Suboxide areal density from the Si 2p intensity ratio: limits and scaling

For a thin suboxide layer on thick silicon, with equal photoionisation cross-sections, the number N of suboxide Si atoms per unit area is given to leading order by

N₀ = n L cos θ · R,  with R = I_sub/I_Si.  (1)

Here n is the atom density of silicon, L the electron attenuation length in silicon and θ the emission angle from the surface normal. I_sub is the summed Si 2p peak area of Si atoms with one, two or three oxygen neighbours, and I_Si is that of unoxidised silicon. Throughout this page N is the true density and N₀ the estimate (1), so N₀/N measures the bias of the estimate.

1. Premises

The sample is a flat, laterally uniform stack. From the top it consists of an oxide of thickness t and attenuation length L_o, a suboxide of thickness d, Si density n_s and attenuation length L_s, and silicon of thickness D. Thus N = n_s d. The oxide peak is separated from the other two, and whatever lies beneath the silicon contributes to neither.

The X-rays illuminate all depths equally. Electrons travel in straight lines, and a layer of thickness z and attenuation length L transmits the fraction exp[−z/(L cos θ)]. Each material has one attenuation length, the same for both peaks and for all directions. We define the escape depths

λ = L cos θ,  λ_s = L_s cos θ,  λ_o = L_o cos θ.

Photon flux, analysed area, analyser response and the cross-section of unoxidised Si form a common factor K. The suboxide cross-section is s times that of unoxidised Si.

All numbers belong to a model of Si(110) observed at θ = 60°. Its assumed parameters are a diamond lattice of cube edge a = 0.54 nm, the lengths L = 2 nm, L_s = 2.5 nm and L_o = 3 nm, and n_s = 3.0 × 10²² cm⁻³. We take an illustrative reading R = 0.20 under an oxide with t = 2 nm. Then n = 8/a³ = 5.08 × 10²² cm⁻³, λ = 1 nm, and (1) gives N₀ = 1.02 × 10¹⁵ cm⁻².

2. Dimensionless groups and the full ratio

Each peak area is a number of atoms per unit area, weighted by attenuation factors. The suboxide supplies the areal density N and the substrate the areal density nλ. Each attenuation exponent is a thickness divided by its own escape depth. Besides s, the groups are therefore

p = N/(nλ),  x = d/λ_s,  y = D/λ,  τ = t/λ_o.

The angle enters through the escape depths, so multiplying all attenuation lengths by a factor has the same effect on R as multiplying cos θ by that factor.

Integrating the emission over the depth of each layer, and multiplying by the transmission of the layers above it, gives

I_sub = K s n_s λ_s [1 − exp(−x)] exp(−τ),
I_Si = K n λ [1 − exp(−y)] exp(−x) exp(−τ).

The factor exp(−τ) is common to both peaks, so a uniform oxide cancels from R at any thickness. Using n_s λ_s = N/x and N₀/N = R/p, we obtain

N₀/N = s · [exp(x) − 1]/x · 1/[1 − exp(−y)].  (2)

For s = 1, x → 0 and y → ∞ the right side tends to 1, which proves (1). The cross-section ratio is a pure scale factor with no crossover: an unequal cross-section is corrected by dividing N₀ by s. Likewise, a relative error in the adopted n or L passes unchanged into N₀. From here on s = 1, and y → ∞ except in section 5.

3. Suboxide thickness

Define r = n_s L_s/(nL), which is independent of angle. Then x = p/r, and (2) becomes

R = r [exp(x) − 1],  N₀/N = [exp(x) − 1]/x.  (3)

Since exp(x) − 1 > x for x > 0, the estimate is too high for a uniform slab. Solving for x with ρ = R/r gives

N = n_s λ_s ln(1 + ρ) = N₀ ln(1 + ρ)/ρ.  (4)

Thin layer, x ≪ 1. The expansions are

N₀/N = 1 + x/2 + x²/6 + …,  N = N₀ (1 − ρ/2 + ρ²/3 − …).

The term x/2 is the difference of two losses. The substrate signal crosses the whole suboxide and loses the fraction x. The suboxide signal crosses half of it on average and loses x/2. The suboxide properties n_s and L_s are absent at leading order and first appear in this correction.

Thick layer, x ≫ 1. The suboxide signal saturates while the substrate signal keeps falling, so R grows exponentially and

N = n_s λ_s (ln ρ + 1/ρ − …).

The density is now logarithmic in the reading. We place the crossover at ρ = 1, where the two terms inside the logarithm of (4) are equal. There x = ln 2 and N₀/N = 1/ln 2 = 1.44. A bias of 10% is reached earlier, at x = 0.188, the root of (3) for that bias.

In the model r = 0.738 and ρ = 0.271, so x = 0.240. Equation (4) gives N = 8.99 × 10¹⁴ cm⁻² and d = 0.300 nm. The estimate N₀ is high by 13.0%, of which the term x/2 accounts for 12.0 percentage points.

4. Emission angle

For a fixed sample x = x₀/cos θ, with x₀ = d/L_s = 0.120 in the model. Near the normal, x = x₀(1 + θ²/2 + …), with angles in radians. Near grazing emission, with γ = π/2 − θ, x = (x₀/γ)(1 + γ²/6 + …). A slab of any finite thickness therefore leaves the thin regime as γ → 0. For the sample of section 3:

θ = 0°:  x = 0.120,  R = 0.0940,  N₀/N = 1.06
θ = 30°:  x = 0.138,  R = 0.110,  N₀/N = 1.07
θ = 60°:  x = 0.240,  R = 0.200,  N₀/N = 1.13
θ = 75°:  x = 0.463,  R = 0.435,  N₀/N = 1.27
θ = 85°:  x = 1.38,  R = 2.18,  N₀/N = 2.15

The bias passes 10% at θ = 50.3°. The crossover ρ = 1 lies at cos θ = x₀/ln 2, or θ = 80.0°. Shortening all attenuation lengths by an assumed factor of 0.25 at θ = 60° is equivalent to tilting to 82.8°, and gives N₀/N = 1.68.

The bias stays nearly flat at small angles and climbs steeply towards grazing emission, as the plot of N₀/N against θ shows for the fixed sample with d = 0.300 nm and x₀ = 0.120. The thin-layer form 1 + x/2 follows the full ratio (3) closely up to the model angle of 60°, but falls increasingly short of it near and beyond the crossover at 80.0°.

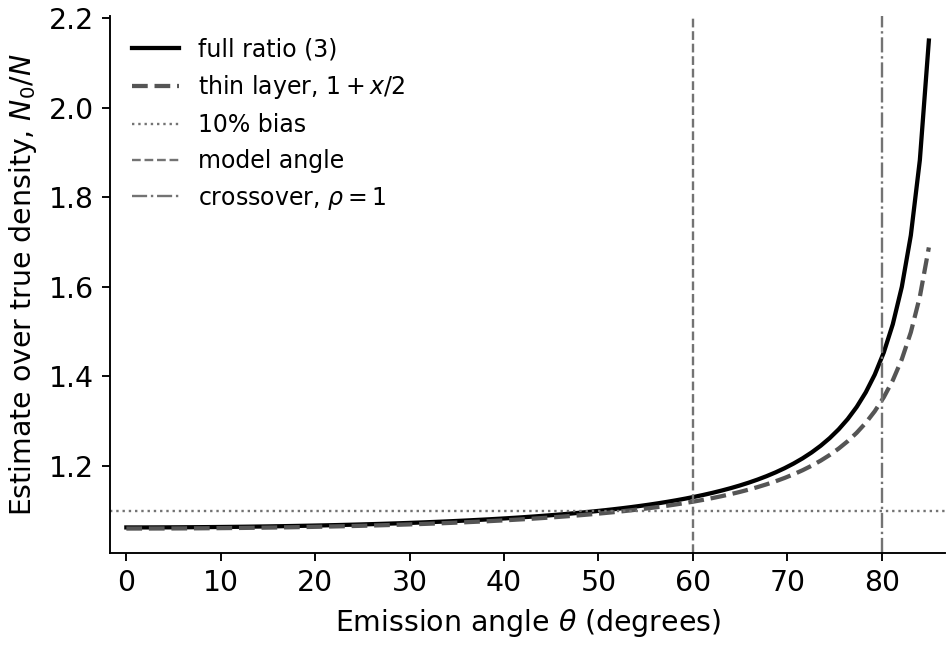

At our angle cos θ = 1/2, so x = 2x₀. Let R_n be the reading at normal emission and Q = R/R_n. Equation (3) gives Q = exp(x₀) + 1, and hence

N = n L R_n ln(Q − 1)/(Q − 2).

Two readings thus determine N without n_s or L_s. The thin limit is Q → 2, and the model has Q = 2.13.

Two further angular effects follow in the thin limit, where R is proportional to 1/cos θ.

Misalignment. If the true angle is θ + δ but the analysis uses θ, then

N₀/N = cos θ/cos(θ + δ) = 1 + δ tan θ + δ²(1/2 + tan²θ) + ….

The error is quadratic in δ at normal emission. Near grazing emission the linear term is δ/γ, so the expansion requires δ ≪ γ. An assumed δ = 1° gives a bias of 3.13% at our angle.

Acceptance. Take a sample without oxide (t = 0), so that I_sub is independent of θ and I_Si is proportional to cos θ at constant K. Suppose the analyser weights polar angles from θ − Δ to θ + Δ equally, with θ + Δ < π/2. The mean cosine is cos θ · sin Δ/Δ, so N₀/N = Δ/sin Δ = 1 + Δ²/6 + …, independent of θ. For this oxide-free sample, an assumed Δ = 10° gives a bias of 0.51%.

5. Silicon thickness

For x → 0, equation (2) leaves N₀/N = 1/[1 − exp(−y)].

For y ≫ 1 this is 1 + exp(−y) + …. The bias is below a tolerance ε when D > λ ln(1 + 1/ε). For ε = 1% the model requires D > 4.62 nm.

For y ≪ 1 it is 1/y + 1/2 + …, and R tends to N/(nD). The reading then counts atoms in the two layers and is independent of L and θ. The leading terms of the two regimes, 1 and 1/y, meet at D = λ.

6. Discrete (110) planes

Project the eight atoms of the diamond cube onto [110]. They fall on equally populated planes with spacing h = a/(2√2) = 0.191 nm. Each plane holds ν = nh = 2√2/a² = 9.70 × 10¹⁴ cm⁻². The lattice adds the group u = h/λ, equal to 0.191 in the model.

In this section we replace the slab by a second model. A fraction c of the top plane is suboxide, so N = cν, and all planes attenuate as silicon. Plane j, counted from j = 0 at the top, has the weight qʲ with q = exp(−u). The suboxide signal is proportional to c and the silicon signal to 1 − c + q/(1 − q). Hence

R = c(1 − q)/[1 − c(1 − q)],  c = R/[(1 + R)(1 − q)].  (5)

Since N₀ = νR/u, the bias is

N₀/N = (1 − q)/{u [1 − c(1 − q)]}.

Closely spaced planes, u ≪ 1. Expansion gives N₀/N = 1 + (c − 1/2)u + …. The first-order bias is negative below half coverage and positive above it. For c → 0 at fixed u, the ratio tends to (1 − q)/u, which is 0.910 in the model. A small coverage is therefore not sufficient for (1): the plane spacing must also be small against λ.

Widely spaced planes, u ≫ 1. For q ≪ 1 − c we have R = c/(1 − c) − cq/(1 − c)² + …. The top plane dominates both peaks, and R loses its dependence on angle. The factor 1 − q crosses over from u to 1 at u = 1, that is at cos θ = h/L, or θ = 84.5°.

For m completely converted planes, the geometric sums give R = exp(mu) − 1. This is (3) with r = 1 and x = mu, so the plane and slab descriptions agree at whole numbers of planes.

For our reading, (5) gives c = 0.959 and N = 9.30 × 10¹⁴ cm⁻². The slab formula (4) with r = 1 gives 9.26 × 10¹⁴ cm⁻². Most of the difference from section 3 thus comes from the value of r, and the smaller part from discreteness.

7. The oxide overlayer

Counting noise. Although τ cancels from R, it reduces both signals. Take independent Poisson counts C_sub and C_Si, both large, with no background and with fixed K and counting time. Write C_sub = C₀ exp(−τ). The relative standard deviation of R, and so of N₀, is

√(1/C_sub + 1/C_Si) = √[(1 + R)/C₀] · exp(τ/2).

It rises by the fraction τ/2 for a thin oxide and exponentially beyond the crossover τ = 2. With an assumed C₀ = 10000 counts it is 2.13% in the model, and it reaches 10% at t = 6.63 nm.

Uneven oxide. Take two kinds of patch with equal areas, each wide compared with the lateral travel of the electrons. One has oxide thickness t + Δt and density N + ΔN, the other t − Δt and N − ΔN. In the thin-suboxide limit each patch enters both peaks with the weight of its oxide transmission, so

N₀ = N − ΔN tanh(Δt/λ_o).

For ΔN = 0 the uneven oxide still cancels. For Δt ≪ λ_o the shift is −ΔN Δt/λ_o. For Δt ≫ λ_o the estimate approaches N − ΔN, the density under the thinner oxide, with the remainder 2ΔN exp(−2Δt/λ_o). The crossover is Δt = λ_o. Assumed values Δt = 0.5 nm and ΔN/N = 0.2 lower N₀ by 6.43%.

Suboxide inside the oxide. The cancellation of τ requires both sources to lie beneath the same oxide. A dilute suboxide sheet at height b above the silicon, with b ≤ t, is covered by a thickness t − b, so N₀/N = exp(b/λ_o). This is 1 + b/λ_o + … for b ≪ λ_o and grows exponentially beyond b = λ_o. An assumed b = 0.5 nm gives N₀/N = 1.40.

8. Crossovers for the model at θ = 60°

Linear to logarithmic inversion (ρ = 1): R = 0.738, or d = 0.866 nm.
Thin film to thick substrate (y = 1): D = 1 nm.
Many planes to one plane (u = 1): L = 0.382 nm.
Linear to exponential growth of noise (τ = 2): t = 3 nm.
Uneven oxide or displaced suboxide: Δt or b = 1.50 nm.

Under the premises of section 1, equation (1) holds for s = 1, x ≪ 1, u ≪ 1 and y ≫ 1. The model setting lies on the thin side of both the slab and the plane crossover. Its reading corresponds to 1.05 (110) planes of suboxide by (1), to 0.927 planes by the slab formula (4), and to 0.959 planes by the lattice formula (5).